A glass heated at a constant rate crystallises faster and faster, then stops. The rate must therefore pass through a maximum, but why should that maximum come at nearly the same crystalline share $X$ on every ramp? Consider a model phase-change material, with parameters typical of Ge-Sb-Te compounds, that follows the Johnson–Mehl–Avrami–Kolmogorov law

$$X = 1-e^{-y^n},\qquad y=\int k\,dt,\qquad n=1.5,$$

where $k$ is an Arrhenius rate constant with activation energy $E_c = 1.94$ eV.

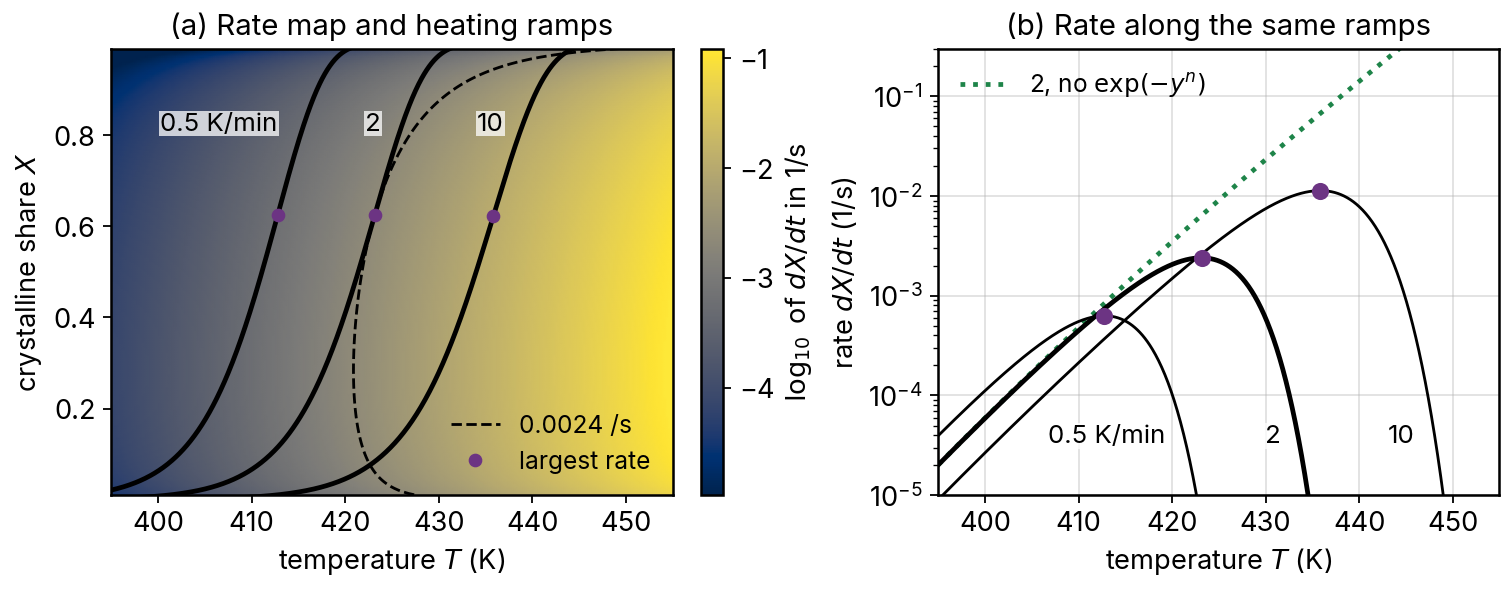

The dotted line in (b) omits the factor $e^{-y^n}$, which is the share still amorphous. Without it the 2 K/min ramp has no peak. Read the vertical distance from the middle dot up to this line as a ratio: its inverse, about 0.38, is the amorphous share left at the peak. The other 0.62 is crystalline, and that is the height of the middle dot in (a).

That ratio is close to $e$, for a simple reason. On a ramp of heating rate $b$, $y \approx k\,k_BT^2/(E_c b)$, where $k_B$ is Boltzmann's constant. Apart from the slowly varying $T^2$, $k$ and $y$ grow together, so

$$\frac{dX}{dt} = n\,k\,y^{n-1}e^{-y^n} \;\propto\; y^n e^{-y^n}.$$

This is largest at $y^n = 1$, whatever the heating rate. Faster heating moves the dots in (a) sideways, hardly up or down.

The dashed contour in (a) shows the same balance geometrically. Its leftmost point marks the share at which crystallisation is fastest at fixed temperature. The 2 K/min path touches the contour well above that point. Between these two heights, further conversion already slows the reaction, but heating more than compensates; at the point of contact the two effects cancel.

Because each peak marks nearly the same $y$, the combination $kT^2/b$ is nearly equal at all of them. Hence $\ln(b/T_p^2)$, plotted against $1/(k_BT_p)$ for peak temperatures $T_p$, has slope $-E_c$: Kissinger's method.

Cost: the run behind this needed 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
